# Pair cancellation of diffusing walkers: problems and solutions

**Conventions.** Hartree atomic units are used: lengths in $a_0$, energies in $E_h$, imaginary times in $\hbar/E_h$. The positions of $N$ electrons form one point $\mathbf R$ in a configuration space of $d=3N$ dimensions, and $H=-\tfrac12\nabla^2+V(\mathbf R)$ with real $V$. A wave function evolves in imaginary time according to

$$\partial_t\psi=-(H-E_T)\psi, \tag{1}$$

where $E_T$ is a reference energy. It is represented by walkers, which are points of unit weight that carry a sign $+$ or $-$.

A time step $\tau$ has three stages. First, every walker diffuses without drift: one that starts at $\mathbf R_0$ arrives at $\mathbf R$ with the normalised probability density

$$G(\mathbf R-\mathbf R_0)=(2\pi\tau)^{-d/2}\exp\left(-\frac{|\mathbf R-\mathbf R_0|^2}{2\tau}\right), \tag{2}$$

which solves $\partial_\tau G=\tfrac12\nabla^2G$. Second, walkers of opposite sign may be cancelled. Third, every remaining walker is replaced by a random number of copies with mean $w(\mathbf R)=\exp[-\tau(V(\mathbf R)-E_T)]$, evaluated at the arrival point.

A cancellation rule is called *unbiased* if, for every set of starting positions, it leaves the mean signed density (positive minus negative walkers) the same as without cancellation.

## Problem 1. How much has to be cancelled?

Let $H$ have a positive, integrable ground state $\phi_B$ of energy $E_B$. Let its lowest state antisymmetric under exchange of like-spin electrons be $\phi_F$, with energy $E_F=E_B+\Delta$ and $\Delta>0$. Without cancellation, and in the limit of continuous time, the mean densities $n_+$ and $n_-$ of the two kinds of walker each obey Eq. (1). Set $E_T=E_F$.

(a) Find the time dependence of $A=\int\phi_F\,(n_+-n_-)\,d\mathbf R$ and $B=\int\phi_B\,(n_++n_-)\,d\mathbf R$.

(b) Take as a premise that the number of walkers grows in each step by the same factor as $B$, as it does when $n_++n_-$ has the shape of $\phi_B$. What fraction must be cancelled per step to keep that number from growing?

**Solution.** (a) Since $H$ is Hermitian, it may be applied to $\phi_F$ or $\phi_B$ under the integral. Equation (1) gives

$$\frac{dA}{dt}=-(E_F-E_T)A=0,\qquad \frac{dB}{dt}=-(E_B-E_T)B=\Delta\,B .$$

The fermionic signal $A$ is constant while $B$ grows as $e^{\Delta t}$. The ratio $A/B$ therefore decays as $e^{-\Delta t}$, which is the sign problem for these walkers.

(b) If a fraction $f$ is cancelled, one step multiplies the population by $(1-f)e^{\Delta\tau}$. This factor is at most 1 when $f\ge f_*$, where

$$f_*=1-e^{-\Delta\tau}. \tag{3}$$

## Problem 2. An unbiased replacement

A positive walker starts at $\mathbf R_+$ and a negative one at $\mathbf R_-$. Write $G_\pm(\mathbf R)=G(\mathbf R-\mathbf R_\pm)$.

(a) Show that the arrival densities $G_+$ and $G_-$ may be replaced without bias by

$$p_+=\max(0,\,G_+-G_-),\qquad p_-=\max(0,\,G_--G_+). \tag{4}$$

(b) Show that no unbiased rule removes more.

(c) Give a procedure that samples $p_\pm$.

**Solution.** (a) At each point, subtract the smaller of the two densities from both. This produces Eq. (4):

$$p_\pm=G_\pm-\min(G_+,G_-),\qquad\text{so that}\qquad p_+-p_-=G_+-G_- .$$

The mean signed density is unchanged. Branching multiplies it by $w(\mathbf R)$, the same function for both signs, so it is also unchanged at the end of the step. Because $G_\pm$ are normalised, each walker is removed with probability

$$P=1-\int p_\pm\,d\mathbf R=\int\min(G_+,G_-)\,d\mathbf R . \tag{5}$$

(b) Any unbiased rule leaves mean densities $\tilde p_\pm\ge0$ with $\tilde p_+-\tilde p_-=G_+-G_-$. Then $\tilde p_+\ge0$ and $\tilde p_+\ge G_+-G_-$, so $\tilde p_+\ge p_+$. In the same way $\tilde p_-\ge p_-$. Equation (4) therefore leaves the smallest mean number of survivors.

(c) Draw the arrival point $\mathbf R$ of the positive walker from $G_+$, and keep the walker with probability

$$\max\left(0,\;1-\frac{G_-(\mathbf R)}{G_+(\mathbf R)}\right).$$

The density of survivors is $G_+$ times this probability, which is $p_+$. Treat the negative walker likewise, with $G_+$ and $G_-$ interchanged. The survivors keep unit weight.

## Problem 3. The cancellation probability

Evaluate Eq. (5) for walkers at a distance $r=|\mathbf R_+-\mathbf R_-|>0$. At what distance is $P=\tfrac12$?

**Solution.** Put the origin at the midpoint of the pair and let the $x$ axis point from $\mathbf R_-$ to $\mathbf R_+$. Denote the other $d-1$ coordinates by $\mathbf y$. The Gaussian (2) factorises:

$$G_\pm=g\left(x\mp\frac r2\right)G_\perp(\mathbf y),\qquad g(x)=\frac{e^{-x^2/2\tau}}{\sqrt{2\pi\tau}} .$$

The factor $G_\perp$ is the same for both walkers and integrates to 1. The ratio of the densities is

$$\frac{G_-}{G_+}=\exp\left[-\frac{(x+r/2)^2-(x-r/2)^2}{2\tau}\right]=e^{-xr/\tau}.$$

The smaller density is thus $G_-$ for $x>0$ and $G_+$ for $x<0$. In the procedure of Problem 2(c), a positive walker that arrives at $x\le0$ is removed, and one that arrives at $x>0$ survives with probability $1-e^{-xr/\tau}$.

The two half-spaces contribute equally to Eq. (5). With $u=(x+r/2)/\sqrt{2\tau}$,

$$P=2\int_0^\infty g\left(x+\frac r2\right)dx=\frac{2}{\sqrt\pi}\int_{r/\sqrt{8\tau}}^\infty e^{-u^2}\,du .$$

The last expression defines the complementary error function, so

$$\boxed{P(r)=\operatorname{erfc}\left(\frac{r}{\sqrt{8\tau}}\right)} \tag{6}$$

The probability falls monotonically from 1 at $r\to0$ to 0 at $r\to\infty$, and at given $r$ it does not depend on $d$. Solving $P=\tfrac12$ numerically gives $r$ = 1.35 $\sqrt\tau$.

## Problem 4. The cancellation volume

Define $\Omega_d=\int P(|\mathbf s|)\,d\mathbf s$, where $\mathbf s$ runs over all separations in $d$ dimensions. Evaluate it, using the volume $v_dr^d$ of a ball of radius $r$, with $v_d=\pi^{d/2}/\Gamma(d/2+1)$.

**Solution.** Let $\ell=\sqrt{8\tau}$ and $u=r/\ell$. A shell has volume $d\,v_d\,r^{d-1}dr$. Integrate by parts, using $\operatorname{erfc}'(u)=-2e^{-u^2}/\sqrt\pi$; the boundary terms vanish:

$$\Omega_d=v_d\ell^d\int_0^\infty d\,u^{d-1}\operatorname{erfc}(u)\,du=v_d\ell^d\,\frac{2}{\sqrt\pi}\int_0^\infty u^de^{-u^2}du .$$

The remaining integral is $\tfrac12\Gamma\big((d+1)/2\big)$. Inserting $v_d$ gives

$$\Omega_d=c_d\,(8\pi\tau)^{d/2},\qquad c_d=\frac{\Gamma\big((d+1)/2\big)}{\sqrt\pi\;\Gamma(d/2+1)} . \tag{7}$$

By Euler's beta integral, $c_d=\pi^{-1}\int_0^\pi\sin^d\theta\,d\theta$, so $c_d<1$ for $d\ge1$. The dimension, absent from the pair probability (6), enters through the power $\tau^{d/2}$ in this volume.

## Problem 5. The population that is necessary

There are $M$ walkers of each sign. Each starting position has the same normalised probability density $\rho(\mathbf R)$, and every positive walker is statistically independent of every negative one. Define the linear size $L$ of the cloud by

$$L^{-d}=\int\rho^2\,d\mathbf R , \tag{8}$$

so that a uniform density in a cube gives the side of the cube. Find a lower bound on the $M$ needed to cancel a mean fraction $f$ in one step, by any unbiased rule.

**Solution.** Let $S_+=\sum_iG_{+,i}$ and $S_-=\sum_jG_{-,j}$ be the total arrival densities for given starting positions. The argument of Problem 2(b) applies to these sums, so the mean number removed of each sign is at most $\int\min(S_+,S_-)\,d\mathbf R$.

For non-negative numbers,

$$\min(\alpha+\beta,\gamma)\le\min(\alpha,\gamma)+\min(\beta,\gamma).$$

Indeed, if $\alpha$ or $\beta$ reaches $\gamma$, the right side is at least $\gamma$; otherwise it equals $\alpha+\beta$. Applying this repeatedly to both sums gives

$$\int\min(S_+,S_-)\,d\mathbf R\le\sum_{i,j}P(r_{ij}),$$

where $r_{ij}$ is the starting distance between positive walker $i$ and negative walker $j$.

Now average over the starting positions. By independence, the separation $\mathbf s$ of a pair has the density $C(\mathbf s)=\int\rho(\mathbf R)\rho(\mathbf R+\mathbf s)\,d\mathbf R$. The Cauchy–Schwarz inequality and Eq. (8) give $C(\mathbf s)\le L^{-d}$. Each of the $M^2$ pairs therefore contributes

$$\langle P\rangle=\int C(\mathbf s)\,P(|\mathbf s|)\,d\mathbf s\le\frac{\Omega_d}{L^d}.$$

The mean number removed of each sign is $fM$, so $fM\le M^2\Omega_d/L^d$. With $d=3N$ and Eq. (7),

$$\boxed{M\ge M_{\min}=f\,\frac{L^d}{\Omega_d}=\frac{f}{c_{3N}\,(8\pi)^{3N/2}}\left(\frac{L}{\sqrt\tau}\right)^{3N}} \tag{9}$$

Since $c_{3N}<1$, the bound exceeds $f\,(L/\sqrt{8\pi\tau})^{3N}$. At fixed $f$, $\tau$ and $L>\sqrt{8\pi\tau}$, the necessary population thus grows exponentially with the number of electrons. The premises are unit weights, the drift-free step (2), and independent starting positions of opposite walkers.

## Problem 6. A population that is sufficient

Let the starting positions of the two signs form independent, uniform Poisson point processes in unbounded space, each of density $n=M/L^d$. Pair two opposite walkers if each is the other's nearest opposite neighbour, and apply the rule of Problem 2 to every such pair. Unpaired walkers diffuse without cancellation.

(a) Find the cancelled fraction and the $M$ that yields a prescribed $f$.

(b) Compare this $M$ with Eq. (9), and find its dependence on $\tau$ when $f=f_*$ and $\tau\to0$.

**Solution.** (a) No walker belongs to two pairs, and the pairs are fixed by the starting positions. The rule is therefore unbiased, pair by pair.

Around a given positive walker, the mean number of negative walkers in a shell of radius $r$ is $n\,d\,v_d\,r^{d-1}dr$. Such a walker is its partner under two conditions: no other negative walker lies within $r$ of the positive one, and no other positive walker lies within $r$ of the negative one. Each condition has the Poisson probability $\exp(-nv_dr^d)$. They concern different processes and are independent. Hence

$$f=\int_0^\infty n\,d\,v_d\,r^{d-1}\,e^{-2nv_dr^d}\,P(r)\,dr .$$

Put $u=r/\ell$ and $\lambda=nv_d\ell^d$. The factor that multiplies $\operatorname{erfc}(u)$ is the derivative of $\tfrac12(1-e^{-2\lambda u^d})$, and integration by parts gives

$$f=F_d(\lambda)=\frac1{\sqrt\pi}\int_0^\infty\left(1-e^{-2\lambda u^d}\right)e^{-u^2}\,du . \tag{10}$$

This function increases continuously from 0 to $\tfrac12$ as $\lambda$ goes from 0 to infinity. For $0<f<\tfrac12$ the equation $F_d(\lambda_f)=f$ has one root, which is determined by $f$ and $d$. The population that yields $f$ is

$$M_{\rm pair}=\frac{\lambda_f}{v_d\,8^{d/2}}\left(\frac{L}{\sqrt\tau}\right)^{d}. \tag{11}$$

At fixed $N$ and a fixed cancelled fraction below one half, $M_{\rm pair}$ therefore has the same dependence on $L/\sqrt\tau$ as $M_{\min}$, with a prefactor that depends on $f$ and $N$.

(b) Insert $1-e^{-z}\le z$ into Eq. (10). The integral of Problem 4 reappears:

$$F_d(\lambda)\le\frac{2\lambda}{\sqrt\pi}\int_0^\infty u^de^{-u^2}du=n\,\Omega_d .$$

Thus $M_{\rm pair}\ge M_{\min}$. By dominated convergence, $F_d/(n\Omega_d)\to1$ as $\lambda\to0$, so $M_{\rm pair}/M_{\min}\to1$ as $f\to0$.

The fraction (3) required for a steady population is not fixed: it behaves as $f_*\simeq\Delta\tau$ for $\tau\to0$. In this limit

$$M_{\rm pair}\simeq M_{\min}\simeq\frac{\Delta\,\tau}{c_{3N}}\left(\frac{L}{\sqrt{8\pi\tau}}\right)^{3N}\propto\tau^{\,1-3N/2}. \tag{12}$$

## Problem 7. The collinear H–H–H barrier in nine dimensions

Model the barrier configuration of the exchange H + H₂ → H₂ + H by three protons fixed at $\mathbf b_k=(0,0,kb)$, with $k=-1,0,1$. Electrons 1 and 2 have spin up and electron 3 has spin down. The spatial wave function is then antisymmetric under $\mathbf r_1\leftrightarrow\mathbf r_2$, and $d=9$.

Adopt the premises of Problems 1(b) and 5, with the assumed walker density $\rho=\nu(\mathbf r_1)\nu(\mathbf r_2)\nu(\mathbf r_3)$, where

$$\nu(\mathbf r)=\frac13\sum_{k=-1}^{1}(2\pi\sigma^2)^{-3/2}\exp\left(-\frac{|\mathbf r-\mathbf b_k|^2}{2\sigma^2}\right).$$

The assumed parameters are the spacing $b$ = 1.8 $a_0$, the width $\sigma$ = 1.0 $a_0$ and the gap $\Delta$ = 0.3 $E_h$. All results below belong to this model. Use the time steps $\tau$ = 0.1, 0.01 and 0.001.

(a) Find $P$ for two opposite walkers that differ by 0.1 $a_0$ in each of the nine coordinates. At the largest time step, find it also for a positive walker with electrons 1 and 2 on adjacent protons and its negative exchange image.

(b) Find $L$.

(c) Find $M_{\min}$ for a population that does not grow, and $M_{\rm pair}$ for uniform clouds with the same $L$.

(d) What does halving $\tau$ cost? What time steps does the bound exclude for 10⁹ walkers of each sign?

**Solution.** (a) The nine differences add in quadrature, so $r$ is three times the single difference: $r$ = 0.300 $a_0$. In order of decreasing time step, Eq. (6) gives $P$ = 0.635, 0.134 and 2.10 × 10⁻⁶.

Exchanging electrons 1 and 2 moves each of them by $b$. The image therefore lies at $r=\sqrt2\,b$, and $P=\operatorname{erfc}[b/(2\sqrt\tau)]$. At $\tau$ = 0.1 this is 5.70 × 10⁻⁵.

(b) Since $\rho$ is a product of three equal factors, Eq. (8) reduces to $L^{-3}=\int\nu^2\,d\mathbf r$. Completing the square shows that two normalised Gaussians of width $\sigma$, with centres a distance $D$ apart, have the overlap $(4\pi\sigma^2)^{-3/2}e^{-D^2/4\sigma^2}$. Of the nine ordered pairs of centres, three have $D=0$, four have $D=b$ and two have $D=2b$. Hence

$$L^3=\frac{9\,(4\pi\sigma^2)^{3/2}}{3+4e^{-b^2/4\sigma^2}+2e^{-b^2/\sigma^2}} .$$

This gives $L$ = 4.35 $a_0$ and a configuration-space volume $L^9$ = 5.62 × 10⁵ $a_0^9$.

(c) With $\Gamma(5)=24$ and $\Gamma(11/2)=945\sqrt\pi/32$, Eq. (7) gives $c_9=256/(315\pi)$. Equations (3) and (9) then yield

$$M_{\min}=\frac{315\pi}{256}\left(1-e^{-\Delta\tau}\right)\left(\frac{L}{\sqrt{8\pi\tau}}\right)^9 . \tag{13}$$

For $M_{\rm pair}$, solve $F_9(\lambda_f)=f_*$ numerically from Eq. (10) and insert the root in Eq. (11). Both populations count walkers of one sign.

| $\tau$ ($\hbar/E_h$) | $f_*$ | $\Omega_9$ ($a_0^9$) | $M_{\min}$ | $M_{\rm pair}$ | $M_{\rm pair}/M_{\min}$ |
|---|---|---|---|---|---|
| 0.1 | 0.0296 | 16.4 | 1020 | 7760 | 7.64 |
| 0.01 | 0.00300 | 5.17 × 10⁻⁴ | 3.25 × 10⁶ | 5.22 × 10⁶ | 1.60 |
| 0.001 | 3.00 × 10⁻⁴ | 1.64 × 10⁻⁸ | 1.03 × 10¹⁰ | 1.12 × 10¹⁰ | 1.09 |

The last column falls towards 1 as the time step shrinks, in agreement with Problem 6(b).

(d) From Eq. (13),

$$\frac{M_{\min}(\tau/2)}{M_{\min}(\tau)}=\frac{2^{9/2}}{1+e^{-\Delta\tau/2}} .$$

Halving the step thus multiplies the bound by more than $2^{7/2}$ = 11.3. The factor approaches this value as $\tau\to0$, where Eq. (12) gives $M_{\min}\propto\tau^{-7/2}$.

The bound is proportional to the product of $(1-e^{-\Delta\tau})/\tau$ and $\tau^{-7/2}$, both decreasing functions of $\tau$. It therefore equals 10⁹ at a single time step, which is found numerically to be $\tau$ = 0.00195 $\hbar/E_h$. For any smaller step, no unbiased cancellation rule keeps this number of independent walkers of each sign from growing in the nine-dimensional H–H–H model.

How many walkers of each sign does a steady population need at a given time step? The plot shows the bound $M_{\min}$ and the population $M_{\rm pair}$ that suffices for uniform clouds, both for $f=f_*$, with $L$ = 4.35 $a_0$ and $\Delta$ = 0.3 $E_h$ held fixed. As the step shrinks, the two curves draw together and approach the $\tau^{-7/2}$ law of Eq. (12), and to the left of $\tau$ = 0.00195 $\hbar/E_h$ the bound exceeds the 10⁹ walkers available.

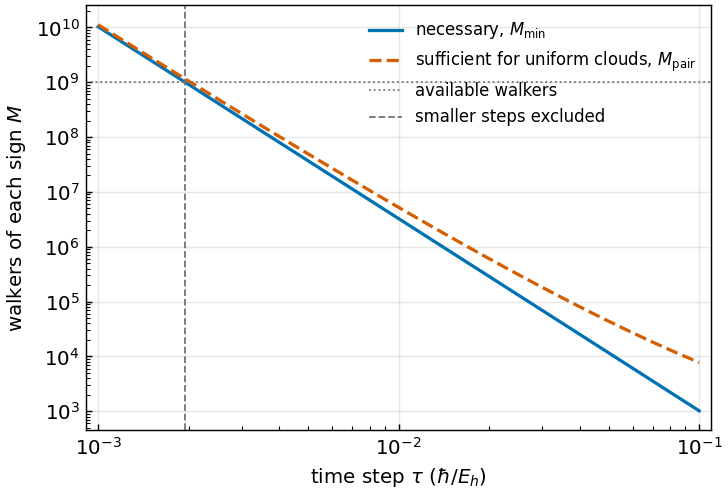

